# Residual flicker noise after correlated double sampling

Correlated double sampling takes one sample of a readout before the signal is applied and a second sample a time $T$ later, with the signal present, and subtracts the first from the second. For flicker noise with one-sided spectral density $\kappa/f$, filtered by a single pole at $f_c$, the difference has the variance

$$
\sigma_D^2 \simeq 2\kappa\left[\ln(2\pi f_cT)+\gamma\right],\qquad 2\pi f_cT\gg1 ,
$$

where $\gamma$ = 0.5772 is Euler's constant. The derivation below also gives a bound on the error of this formula.

## Premises and conventions

1. The noise voltage $x(t)$ is stationary. Its one-sided power spectral density is $S_x(f)=\kappa/f$ for $f>f_L$ and zero below $f_L$. The frequency $f$ is in hertz and $\kappa$ has the unit V². The lower edge $f_L$ makes the variance of a single sample finite; the limit $f_L\to0$ is taken in step 1.
2. The noise passes a single pole of unit gain at low frequency, $H(f)=1/(1+\mathrm{i}f/f_c)$, so that $|H|^2=1/(1+f^2/f_c^2)$. The filtered noise is $y(t)$.
3. The samples are instantaneous, and the noise in their difference is $D=y(t+T)-y(t)$. No other noise source is included.

## Step 1: from two samples to a spectral integral

A constant mean of $y$ cancels in $D$, so let $y$ have zero mean. With the autocorrelation $R(\tau)=\langle y(t)\,y(t+\tau)\rangle$, expanding the square gives

$$
\langle D^2\rangle=\langle y(t+T)^2\rangle+\langle y(t)^2\rangle-2\langle y(t+T)\,y(t)\rangle=2R(0)-2R(T).
$$

The Wiener–Khinchin theorem for a one-sided density reads

$$
R(\tau)=\int_0^\infty S_x(f)\,|H(f)|^2\cos(2\pi f\tau)\,df .
$$

Therefore

$$
\langle D^2\rangle=2\kappa\int_{f_L}^\infty\frac{1-\cos(2\pi fT)}{f\,(1+f^2/f_c^2)}\,df .
$$

Since $2(1-\cos 2\pi fT)=4\sin^2(\pi fT)$, the subtraction acts on the spectrum as a factor $4\sin^2(\pi fT)$.

The lower limit can now be moved to zero. Using $1-\cos z\le z^2/2$ and $|H|^2\le1$, the part between $0$ and $f_L$ satisfies

$$
0\le2\kappa\int_0^{f_L}\frac{1-\cos(2\pi fT)}{f\,(1+f^2/f_c^2)}\,df\le4\pi^2\kappa T^2\int_0^{f_L}f\,df=2\pi^2\kappa(f_LT)^2 .
$$

This vanishes as $f_L\to0$. Let $\sigma_D^2$ denote the variance in that limit. With $u=f/f_c$ and $a=2\pi f_cT$,

$$
\sigma_D^2=2\kappa\,J(a),\qquad J(a)=\int_0^\infty\frac{1-\cos(au)}{u(1+u^2)}\,du .
$$

The integrand is at most $a^2u/2$ near zero and at most $2/u^3$ at large $u$, so $J(a)$ is finite. The variance depends on $f_c$ and $T$ through their product alone.

## Step 2: where Euler's constant comes from

The next step needs the following limit:

$$
\int_0^Z\frac{1-\cos t}{t}\,dt-\ln Z\;\to\;\gamma\qquad(Z\to\infty).
$$

To prove it, split the integral into

$$
\int_0^Z\frac{1-e^{-t}}{t}\,dt+\int_0^Z\frac{e^{-t}-\cos t}{t}\,dt .
$$

**First part.** Separating the range at $t=1$ gives

$$
\int_0^Z\frac{1-e^{-t}}{t}\,dt=\ln Z+\int_0^1\frac{1-e^{-t}}{t}\,dt-\int_1^Z\frac{e^{-t}}{t}\,dt .
$$

For $Z\to\infty$, integrate the last two terms by parts with $1/t=d(\ln t)/dt$. The boundary terms vanish, and what remains is

$$
-\int_0^\infty e^{-t}\ln t\,dt=-\Gamma'(1)=\gamma .
$$

**Second part.** Its integral to infinity converges: the integrand tends to $-1$ at $t=0$, and at large $t$ the term $\cos t/t$ converges after one integration by parts. Insert a factor $e^{-pt}$ with $p>0$ and write $e^{-pt}/t=\int_p^\infty e^{-st}\,ds$. The double integral converges absolutely, so the order of integration may be exchanged:

$$
\int_0^\infty\frac{e^{-t}-\cos t}{t}\,e^{-pt}\,dt
=\int_p^\infty\left[\frac1{s+1}-\frac{s}{s^2+1}\right]ds
=\tfrac12\ln(1+p^2)-\ln(1+p).
$$

Because the integral without the factor converges, Abel's theorem for integrals allows $p\to0$ on the left. The right side tends to zero, so the second part contributes nothing as $Z\to\infty$. This proves the limit.

## Step 3: separating the logarithm

Partial fractions give

$$
\frac1{u(1+u^2)}=\frac1u-\frac{u}{1+u^2}.
$$

Integrate to a finite upper limit $X$ first, because the separate pieces diverge:

$$
J(a)=\lim_{X\to\infty}\left[\int_0^X\frac{1-\cos(au)}{u}\,du-\int_0^X\frac{u\,du}{1+u^2}+\int_0^X\frac{u\cos(au)}{1+u^2}\,du\right].
$$

With $t=au$, step 2 shows that the first integral is $\ln(aX)+\gamma$ plus a term that vanishes as $X\to\infty$. The second integral is $\tfrac12\ln(1+X^2)$. Their difference has the limit

$$
\lim_{X\to\infty}\left[\ln(aX)+\gamma-\tfrac12\ln(1+X^2)\right]=\ln a+\gamma .
$$

Hence

$$
J(a)=\ln a+\gamma+C(a),\qquad C(a)=\int_0^\infty\frac{u\cos(au)}{1+u^2}\,du .
$$

The integral $C(a)$ is understood as the limit $X\to\infty$; the integration by parts in step 4 shows that it exists. No approximation has been made so far.

## Step 4: bounding the remainder

Let $h(u)=u/(1+u^2)$. Its derivatives are

$$
h'(u)=\frac{1-u^2}{(1+u^2)^2},\qquad h''(u)=\frac{2u(u^2-3)}{(1+u^2)^3}.
$$

The first integration by parts has the boundary term $h(u)\sin(au)/a$, which is zero at both ends:

$$
C(a)=-\frac1a\int_0^\infty h'(u)\sin(au)\,du .
$$

In the second, $h'(0)=1$ and $h'(\infty)=0$, so

$$
C(a)=-\frac1{a^2}\left[1+\int_0^\infty h''(u)\cos(au)\,du\right].
$$

The remaining integral is no larger in magnitude than $\int_0^\infty|h''|\,du$, the total variation of $h'$. The sign of $h''$ shows that $h'$ falls from $1$ at $u=0$ to $-1/8$ at $u=\sqrt3$ and then rises to $0$. The total variation is $9/8+1/8=5/4$. The square bracket therefore lies between $-1/4$ and $9/4$, which gives

$$
-\frac{9}{4a^2}\le C(a)\le\frac1{4a^2}.
$$

By the Riemann–Lebesgue lemma the integral over $h''\cos(au)$ vanishes as $a\to\infty$, so the leading correction is $C(a)\simeq-1/a^2$.

## Result

Restoring $a=2\pi f_cT$,

$$
\boxed{\;\sigma_D^2=2\kappa\left[\ln(2\pi f_cT)+\gamma+C\right],\qquad |C|\le\frac{9}{4(2\pi f_cT)^2}\;}
$$

Dropping $C$ gives the formula at the top of the page. The variance is finite at fixed $f_cT$ although the flicker spectrum extends down to zero frequency. It grows without limit as $f_c\to\infty$ at fixed $T$.

How large must $2\pi f_cT$ be before $C$ can be dropped? The plot compares $\sigma_D^2/\kappa$ from the full integral with the logarithmic formula; no other parameter enters. At small $2\pi f_cT$ the formula falls below the integral and even turns negative, it crosses the integral just below $2\pi f_cT=1$ and then runs slightly above it, and from about 10 onward the two curves can hardly be told apart.

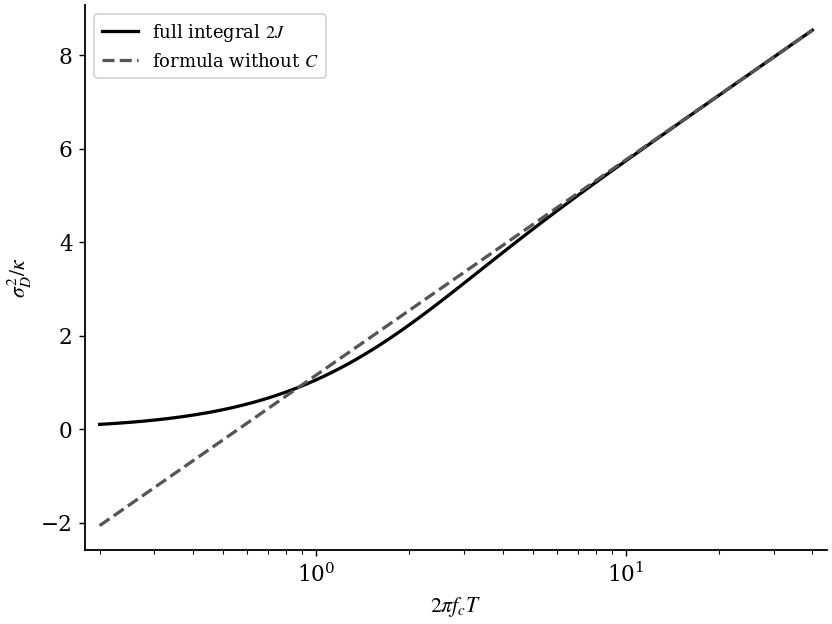

## Consequences for a readout

**Bandwidth.** At every frequency $|H|^2$ rises with $f_c$, so the spectral integral of step 1 rises too. Multiplying $f_c$ by $r>1$ adds

$$
\Delta\sigma_D^2=2\kappa\left[\ln r+C(ra)-C(a)\right],
$$

and the two remainders together change the bracket by at most $5/(2a^2)$. For large $a$, each doubling of the bandwidth adds $2\kappa\ln2$ to the variance.

**Sampling interval.** Since the variance depends on the product $f_cT$, it also rises with $T$ at fixed $f_c$, by the same logarithmic law.

**Settling.** Let the signal be a step applied immediately after the first sample and passed by the same pole. At the second sample it has reached the fraction $1-e^{-a}$ of its final value. If a shortfall of at most $\varepsilon$ is allowed, then $a\ge\ln(1/\varepsilon)$, or

$$
f_c\ge\frac{\ln(1/\varepsilon)}{2\pi T}.
$$

Because the noise rises with $f_c$, the equality gives the lowest flicker variance that meets the settling requirement.

**Comparison with a single sample.** With the lower edge $f_L$ kept, one filtered sample has the variance

$$
\sigma_1^2=\kappa\int_{f_L}^\infty\frac{df}{f(1+f^2/f_c^2)}=\frac{\kappa}{2}\ln\left(1+\frac{f_c^2}{f_L^2}\right),
$$

which diverges as $f_L\to0$. It is larger than $\kappa\ln(f_c/f_L)$, while the variance of the difference is at most $2\kappa[\ln a+\gamma+1/(4a^2)]$. Subtraction is therefore sure to lower the flicker variance if

$$
f_L<f_*\,e^{-1/(2a^2)},\qquad f_*=\frac{e^{-2\gamma}}{4\pi^2f_cT^2}.
$$

The condition expresses a balance: the subtraction removes slow noise common to both samples, but it adds the uncorrelated fast noise of two samples.

## Numerical illustration: a humidity sensor

Consider a model sensor in which a moisture-absorbing film bends a microcantilever and a piezoresistive bridge reads the strain. The bridge drive is off during the first sample and is switched on immediately after it. The second sample follows after $T$ = 100 µs. The amplifier supplies the flicker noise, and all voltages are referred to its input.

The model uses these assumed parameters:

- pole frequency $f_c$ = 50 kHz;
- flicker coefficient $\kappa$ = 4 × 10⁻¹² V²;
- lower edge of the flicker spectrum $f_L$ = 1 mHz;
- bridge output proportional to relative humidity, with sensitivity $G$ = 100 µV per percentage point.

**Noise of the difference.** The parameter is $a=2\pi f_cT$ = 31.4, and the bracket $\ln a+\gamma$ is 4.025. The bound on the omitted $|C|$ is 0.00228. The standard deviation is

$\sigma_D=\sqrt{2\kappa(\ln a+\gamma)}$ = 5.67 µV.

Numerical integration of the spectral integral of step 1 gives $\sigma_D^2/\kappa$ = 8.047, against 8.049 from the formula. The difference lies within the derived bound. The lower edge changes $\sigma_D^2/\kappa$ by at most $2\pi^2(f_LT)^2$ = 2.0 × 10⁻¹³.

**Humidity resolution.** The unsettled fraction of the signal is $e^{-a}$ = 2.3 × 10⁻¹⁴. Dividing the noise by the settled sensitivity gives

$\sigma_{\mathrm{RH}}=\sigma_D/[G(1-e^{-a})]$ = 0.0567 percentage points of relative humidity for one sample pair.

**Effect of the design choices.** A single sample would have a flicker standard deviation of 8.42 µV, which is larger than that of the difference. This agrees with the criterion above, since $f_*$ = 16.0 Hz lies above the assumed $f_L$. Raising the pole frequency tenfold at the same $T$ would increase $\sigma_D$ to 7.11 µV: the variance grows by $2\kappa\ln r$ with $r$ equal to ten, apart from the bounded remainder.